\section*{One-axis twisting: from three atoms to a condensate}

\textbf{Student.} I don't believe that the Hamiltonian $\hbar\chi J_z^2$ can squeeze a spin. It commutes with $J_z$, so the distribution of $J_z$ stays as it is. Which variance is supposed to shrink?

\textbf{Lecturer.} That of a combination of $J_y$ and $J_z$. Let us fix the model first. Take a two-component condensate, say rubidium atoms on an atom chip, with internal states $a$ and $b$. We assume a fixed atom number $N$, one fixed spatial mode per component, no transfer between the components and no coupling to an environment. The populations are $N_{a,b}=N/2\pm J_z$, and we take the interaction energy to be $\hbar(g_{aa}N_a^2+g_{bb}N_b^2+2g_{ab}N_aN_b)/2$ with constant coefficients. Terms independent of $J_z$ give a global phase, and a rotating frame removes the terms linear in $J_z$. What remains is the one-axis twisting Hamiltonian of Kitagawa and Ueda,
\begin{equation}
H=\hbar\chi J_z^2,\qquad \chi=\tfrac12\,(g_{aa}+g_{bb}-2g_{ab}).
\end{equation}
The spin is dimensionless: $\mathbf J=\frac12\sum_k\boldsymbol\sigma^{(k)}$, with Pauli matrices for each atom and $\sigma_z=+1$ in state $a$. We take $\chi>0$, write $\theta=\chi t$ and keep to $0\le\theta<\pi/2$. Every atom starts in $(|a\rangle+|b\rangle)/\sqrt2$, which makes an equatorial coherent state along $x$. In the eigenstates $|m\rangle$ of $J_z$ with total spin $j=N/2$, it evolves into
\begin{equation}\label{eq:state}
|\psi\rangle=2^{-N/2}\sum_{m=-j}^{j}\binom{N}{j+m}^{1/2}e^{-i\theta m^2}\,|m\rangle .
\end{equation}

\textbf{Student.} So the populations are binomial, with $\langle J_z\rangle=0$ and $\langle J_z^2\rangle=N/4$ at all times. The symmetry $m\to-m$ gives $\langle J_y\rangle=0$ too. What do you count as squeezing? A smaller variance need not be a gain if the mean spin shrinks too.

\textbf{Lecturer.} Then we track both. Define the contrast $c$ and the normalized transverse covariance matrix $\Gamma$, with braces denoting the anticommutator:
\begin{equation}
c=\frac{2\langle J_x\rangle}{N},\qquad
\Gamma=\frac4N\begin{pmatrix}\langle J_y^2\rangle&\frac12\langle\{J_y,J_z\}\rangle\\[2pt] \frac12\langle\{J_y,J_z\}\rangle&\langle J_z^2\rangle\end{pmatrix}.
\end{equation}
Its eigenvalues $v_-\le v_+$ describe the noise ellipse, and the smallest transverse variance is $V_-=Nv_-/4$. A small rotation $\delta$ about the long axis of the ellipse displaces the mean spin by $\langle J_x\rangle\delta$ along the short axis. Error propagation gives $(\Delta\delta)^2=V_-/\langle J_x\rangle^2=\xi^2/N$, where
\begin{equation}\label{eq:xi}
\xi^2=\frac{NV_-}{\langle J_x\rangle^2}=\frac{v_-}{c^2}=\frac{K}{v_+},\qquad K=\frac{\det\Gamma}{c^2}.
\end{equation}
This is the Wineland squeezing parameter, equal to 1 in the initial state. The Robertson--Schr\"odinger uncertainty relation says $K\ge1$. So stretching the ellipse lowers $\xi^2$, while any area in excess of the uncertainty bound raises it.

\textbf{Student.} For one atom $J_z^2=1/4$ and nothing happens. Then two atoms should be your smallest model.

\textbf{Lecturer.} Try them. The operator $J_+=J_x+iJ_y$ takes $|m\rangle$ to $|m+1\rangle$ with the factor $\sqrt{j(j+1)-m(m+1)}$, and $\{J_+,J_z\}$ has the same matrix elements multiplied by $2m+1$. All the moments we need follow from
\begin{equation}\label{eq:moments}
\begin{aligned}
\langle J_x\rangle&=\mathrm{Re}\langle J_+\rangle,\qquad
\langle\{J_y,J_z\}\rangle=\mathrm{Im}\langle\{J_+,J_z\}\rangle,\\
\langle J_y^2\rangle&=\tfrac12\left[j(j+1)-N/4-\mathrm{Re}\langle J_+^2\rangle\right].
\end{aligned}
\end{equation}

\textbf{Student.} For $m=1,0,-1$ the amplitudes are $(e^{-i\theta},\sqrt2,e^{-i\theta})/2$. I get $\langle J_+\rangle=\cos\theta$, $\langle J_+^2\rangle=1/2$ and $\langle\{J_+,J_z\}\rangle=i\sin\theta$. Hence
\begin{equation}
c=\cos\theta,\qquad
\Gamma=\begin{pmatrix}1&\sin\theta\\ \sin\theta&1\end{pmatrix},\qquad
\xi^2=\frac1{1+\sin\theta}.
\end{equation}
All right, the correlation produces squeezing with both diagonal variances unchanged. But $\xi^2$ falls throughout the interval, toward $1/2$. I see no optimal time.

\textbf{Lecturer.} Because $\det\Gamma=\cos^2\theta$, so $K=1$: two atoms stay on the uncertainty bound. The smallest model with an optimum inside the interval has three atoms and four levels, $m=3/2,1/2,-1/2,-3/2$. Dropping the global phase $e^{-i\theta/4}$ from Eq.~\eqref{eq:state}, we have the amplitudes
\begin{equation}
\psi=\frac1{\sqrt8}\left(e^{-2i\theta},\ \sqrt3,\ \sqrt3,\ e^{-2i\theta}\right).
\end{equation}
The three elements of $J_+$ are $\sqrt3,2,\sqrt3$, and both elements of $J_+^2$ are $2\sqrt3$. Therefore
\begin{equation}\label{eq:three}
\begin{aligned}
\langle J_+\rangle&=\tfrac18\left(3e^{2i\theta}+6+3e^{-2i\theta}\right)=\tfrac32\cos^2\theta,\\
\langle J_+^2\rangle&=\tfrac18\left(6e^{2i\theta}+6e^{-2i\theta}\right)=\tfrac32\cos2\theta,\\
\langle\{J_+,J_z\}\rangle&=\tfrac18\left(6e^{2i\theta}-6e^{-2i\theta}\right)=3i\sin\theta\cos\theta .
\end{aligned}
\end{equation}
With $p=\sin^2\theta$, Eq.~\eqref{eq:moments} gives $c=1-p$ and
\begin{equation}\label{eq:gammathree}
\Gamma=\begin{pmatrix}1+2p&\sin2\theta\\ \sin2\theta&1\end{pmatrix},\qquad
v_\pm=1+p\pm\sqrt{p(4-3p)} .
\end{equation}
Now $\det\Gamma=1-2p+4p^2=c^2+3p^2$, so that
\begin{equation}\label{eq:xithree}
K=1+3\tan^4\theta,\qquad \xi^2=\frac{1+p-\sqrt{p(4-3p)}}{(1-p)^2}.
\end{equation}
At first $\xi^2$ falls as $1-2\theta$. As $\theta\to\pi/2$, however, $K$ diverges while $v_+\le\mathrm{tr}\,\Gamma\le4$. There must be a minimum in between.

\textbf{Student.} I can find that by hand. Setting $dv_-/dp=0$ gives $2-3p=\sqrt{p(4-3p)}$, so $p=1/3$ and $v_-=1/3$.

\textbf{Lecturer.} That is the minimum of the variance, at $\theta=0.615$. The contrast there has dropped to $2/3$, so $\xi^2=3/4$. Minimizing Eq.~\eqref{eq:xithree} numerically gives an earlier time, $\theta=0.420$, and $\xi^2=0.580$. As you said yourself, the mean spin counts.

\textbf{Student.} Three atoms are still no condensate. Why should four amplitudes tell me anything about large $N$?

\textbf{Lecturer.} Because second moments involve at most two atoms at a time, and your third atom shows what each remaining atom does to that pair. Write
\begin{equation}
J_z^2=\frac N4+\frac12\sum_{k<l}\sigma_z^{(k)}\sigma_z^{(l)} .
\end{equation}
The operator $\sigma_+=(\sigma_x+i\sigma_y)/2$ raises $\sigma_z$ by 2, so in the Heisenberg picture
\begin{equation}
\sigma_+^{(1)}(t)=\sigma_+^{(1)}\prod_{l\ne1}e^{i\theta\sigma_z^{(l)}} .
\end{equation}
In the initial product state, $\langle\sigma_+\rangle=1/2$, $\langle e^{i\theta\sigma_z}\rangle=\cos\theta$ and $\langle\sigma_ze^{i\theta\sigma_z}\rangle=i\sin\theta$. Raising atoms 1 and 2 together leaves their product $\sigma_z^{(1)}\sigma_z^{(2)}$ unchanged and doubles the phase from each other atom. On a single atom, $\sigma_+^2$ and $\{\sigma_+,\sigma_z\}$ vanish. Summing over the $N$ atoms, or the $N(N-1)$ ordered pairs, gives for $N\ge2$
\begin{equation}
\begin{aligned}
\langle J_+\rangle&=\tfrac12N\cos^{N-1}\theta,\\
\langle J_+^2\rangle&=\tfrac14N(N-1)\cos^{N-2}2\theta,\\
\langle\{J_+,J_z\}\rangle&=\tfrac i2N(N-1)\sin\theta\cos^{N-2}\theta .
\end{aligned}
\end{equation}
Compare the last two lines with Eq.~\eqref{eq:three}. The third atom supplied one factor $\cos2\theta$ or $\cos\theta$, and now there are $N-2$ such factors.

\textbf{Student.} Then let me abbreviate
\begin{equation}
A=1-\cos^{N-2}2\theta,\qquad B=4\sin\theta\cos^{N-2}\theta .
\end{equation}
Equation~\eqref{eq:moments} turns your averages into
\begin{equation}\label{eq:gamma}
\Gamma=\begin{pmatrix}1+\frac12(N-1)A&\frac14(N-1)B\\[2pt] \frac14(N-1)B&1\end{pmatrix},
\end{equation}
and the mean spin and the lower eigenvalue give
\begin{equation}\label{eq:general}
\begin{aligned}
\langle J_x\rangle&=\frac N2\cos^{N-1}\theta,\\
V_-&=\frac N4\left[1+\frac{N-1}4\left(A-\sqrt{A^2+B^2}\right)\right].
\end{aligned}
\end{equation}
For $N=2$ we have $A=0$, and for $N=3$ the values $A=2p$ and $B=2\sin2\theta$ reproduce Eq.~\eqref{eq:gammathree}. But which component do I measure?

\textbf{Lecturer.} The component $J_z\cos\phi-J_y\sin\phi$ has the normalized variance $1+\frac14(N-1)[A(1-\cos2\phi)-B\sin2\phi]$. For $\theta>0$ it is smallest at $\tan2\phi=B/A$, with $0<\phi\le\pi/4$. Together with Eq.~\eqref{eq:general}, that is the Kitagawa--Ueda solution.

\textbf{Student.} I see integer powers of cosines. Where could a law like $N^{-2/3}$ come from?

\textbf{Lecturer.} From the competition between $K$ and $v_+$. Put
\begin{equation}
\epsilon=N^{-1/3},\qquad \theta=s\epsilon^2,\qquad u=(N-2)\theta^2=s^2\epsilon+O(\epsilon^4),
\end{equation}
and let $N\to\infty$ at fixed $s$. This choice of scale will be justified if we find a minimum at finite $s$. Since $\ln\cos x=-x^2/2+O(x^4)$, we have $\cos^{N-2}2\theta=e^{-2u}$ and $\cos^{2N-4}\theta=e^{-u}$, both with relative errors of order $N\theta^4=O(\epsilon^5)$. Also $(N-1)\sin^2\theta=u+\theta^2+O(\epsilon^5)$. The determinant of Eq.~\eqref{eq:gamma} becomes
\begin{equation}
\begin{aligned}
\det\Gamma&=1+(N-1)e^{-u}\left(\sinh u-u-\theta^2\right)+O(\epsilon^2)\\
&=\left(1+\frac{s^6}6\right)\left(1-s^2\epsilon\right)+O(\epsilon^2).
\end{aligned}
\end{equation}
The terms linear in $u$ cancel inside the bracket, and the cubic term survives because $Nu^3\to s^6$. The squared contrast is $c^2=1-s^2\epsilon+O(\epsilon^2)$. For the long axis use $v_+=\mathrm{tr}\,\Gamma-v_-$ with $0\le v_-\le1$, which gives $v_+=\frac12(N-1)A+O(1)$. Thus
\begin{equation}\label{eq:compete}
K=1+\frac{s^6}6+O(\epsilon^2),\qquad
v_+=\frac{s^2}{\epsilon^2}\left[1-s^2\epsilon+O(\epsilon^2)\right].
\end{equation}

\textbf{Student.} Wait. For three atoms the excess $K-1$ began with $\theta^4$. Now it is a sixth power. Have you lost a term?

\textbf{Lecturer.} It is in the remainder. A Taylor expansion at fixed $N$ gives $K=1+\frac32(N-1)(N-2)\theta^4+O(\theta^6)$, which agrees with Eq.~\eqref{eq:xithree} for $N=3$. On our time scale that quartic term is of order $\epsilon^2$, whereas $N^4\theta^6/6=s^6/6$ is of order one. Three atoms show the competition, but the exponent requires the limit of large $N$. Dividing the two results in Eq.~\eqref{eq:compete}, and using $v_-=c^2\xi^2$, we get
\begin{equation}\label{eq:scaled}
\begin{aligned}
\xi^2&=\epsilon^2f(s)\left[1+s^2\epsilon+O(\epsilon^2)\right],\qquad f(s)=\frac1{s^2}+\frac{s^4}6,\\
v_-&=\epsilon^2f(s)\left[1+O(\epsilon^2)\right].
\end{aligned}
\end{equation}

\textbf{Student.} The function $f$ diverges at both ends, and $f'=0$ requires $s^6=3$. So its minimum is at $s_0=3^{1/6}$, with $f(s_0)=3^{2/3}/2$. But the factor $1+s^2\epsilon$ must move it.

\textbf{Lecturer.} To first order it multiplies the minimum value by $1+s_0^2\epsilon$ and shifts its position by $-2s_0f(s_0)\epsilon/f''(s_0)=-s_0^3\epsilon/4$, since $f''(s_0)=4s_0^2$. With $\eta=s_0^2\epsilon=(3/N)^{1/3}$, the optimum on this time scale is
\begin{equation}\label{eq:limit}
\begin{aligned}
\xi^2_{\min}&=\frac{3^{2/3}}2\,N^{-2/3}\left[1+\eta+O(\eta^2)\right],\\
\chi t_{\mathrm{opt}}&=3^{1/6}N^{-2/3}\left[1-\frac\eta4+O(\eta^2)\right].
\end{aligned}
\end{equation}
The leading factors are the $N^{-2/3}$ squeezing limit of one-axis twisting.

\textbf{Student.} A correction that decays as a cube root worries me. What happens for a condensate of 1250 atoms?

\textbf{Lecturer.} There $\eta=0.134$, while for three atoms $\eta=1$. Here is the numerical minimum of $\xi^2$ from Eqs.~\eqref{eq:xi} and \eqref{eq:general}, beside the expansion \eqref{eq:limit}.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $N=3$ & $N=1250$\\
\hline
$\xi^2_{\min}$, closed form minimized & 0.580 & 0.01020\\
$\xi^2_{\min}$, leading order & 0.500 & 0.00896\\
$\xi^2_{\min}$, with first correction & 1.000 & 0.01016\\
\hline
$\chi t_{\mathrm{opt}}$, closed form minimized & 0.420 & 0.00996\\
$\chi t_{\mathrm{opt}}$, leading order & 0.577 & 0.01035\\
$\chi t_{\mathrm{opt}}$, with first correction & 0.433 & 0.01000\\
\hline
\end{tabular}
\end{center}

For three atoms the expansion parameter is not small, and the first correction takes $\xi^2_{\min}$ further from the true value. For the condensate the true minimum lies 14 percent above the leading law, and the corrected value agrees with it to within one percent.

\textbf{Student.} By Eq.~\eqref{eq:scaled}, that first correction comes from the lost contrast, since $v_-$ has none. Then the variance by itself should follow the leading law more closely.

\textbf{Lecturer.} It does. Its minimum is $v_-=0.00898$, within one percent of the leading value 0.00896. To put in a time scale, take an assumed twisting rate $\chi=0.5\ \mathrm{s}^{-1}$, so that the time belongs to our model condensate. The optimum of $\xi^2$ is reached after 19.9 ms, with contrast $c=0.940$, and the squeezed component is tilted from $z$ by $\phi=0.0845$ rad. There $10\log_{10}\xi^2=-19.9$ dB, and the angular uncertainty $\Delta\delta=\xi/\sqrt N$ is 0.00286 rad, against 0.0283 rad for the coherent state.

\textbf{Student.} And if I twist twice as long? The ellipse keeps stretching.

\textbf{Lecturer.} Its larger eigenvalue $v_+$ grows from 139 to 395, but $K$ grows from 1.42 to 27.0. Their ratio $\xi^2=K/v_+$ therefore rises from 0.0102 to 0.0683. As with three atoms, the excess area overtakes the stretching, although the evolution is unitary and the state stays pure.

The competition between excess area and stretching in $\xi^2=K/v_+$ is plotted here against $\theta=\chi t$ for $N=1250$, with the optimal time and twice that time marked. At first $\xi^2$ follows $1/v_+$, the value it would have on the uncertainty bound $K=1$, but then the growth of $K$ turns it upward while $1/v_+$ keeps falling. The leading-order form $\epsilon^2f(s)$ has its minimum at nearly the right time, but lies too low there because it omits the lost contrast.

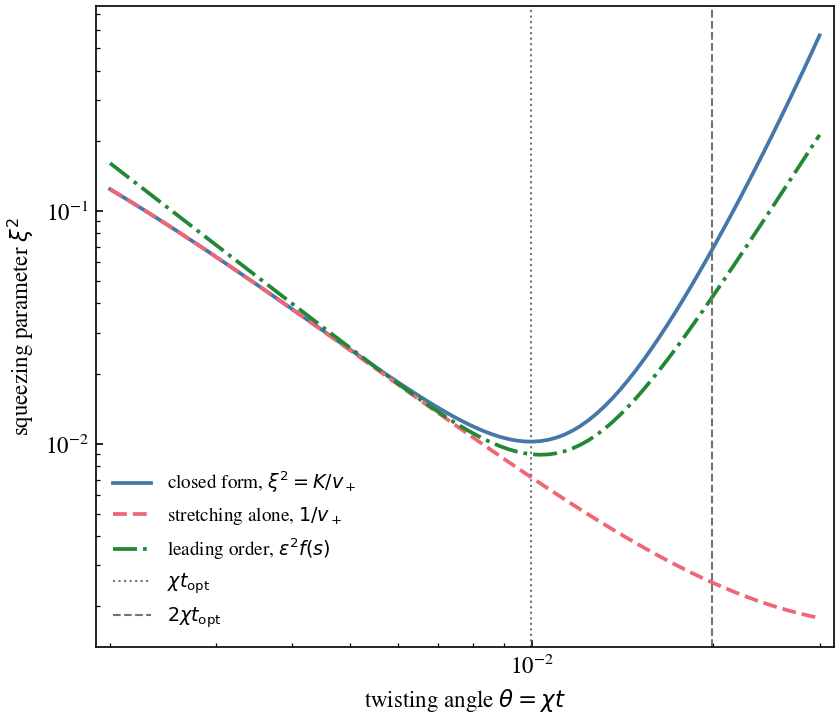

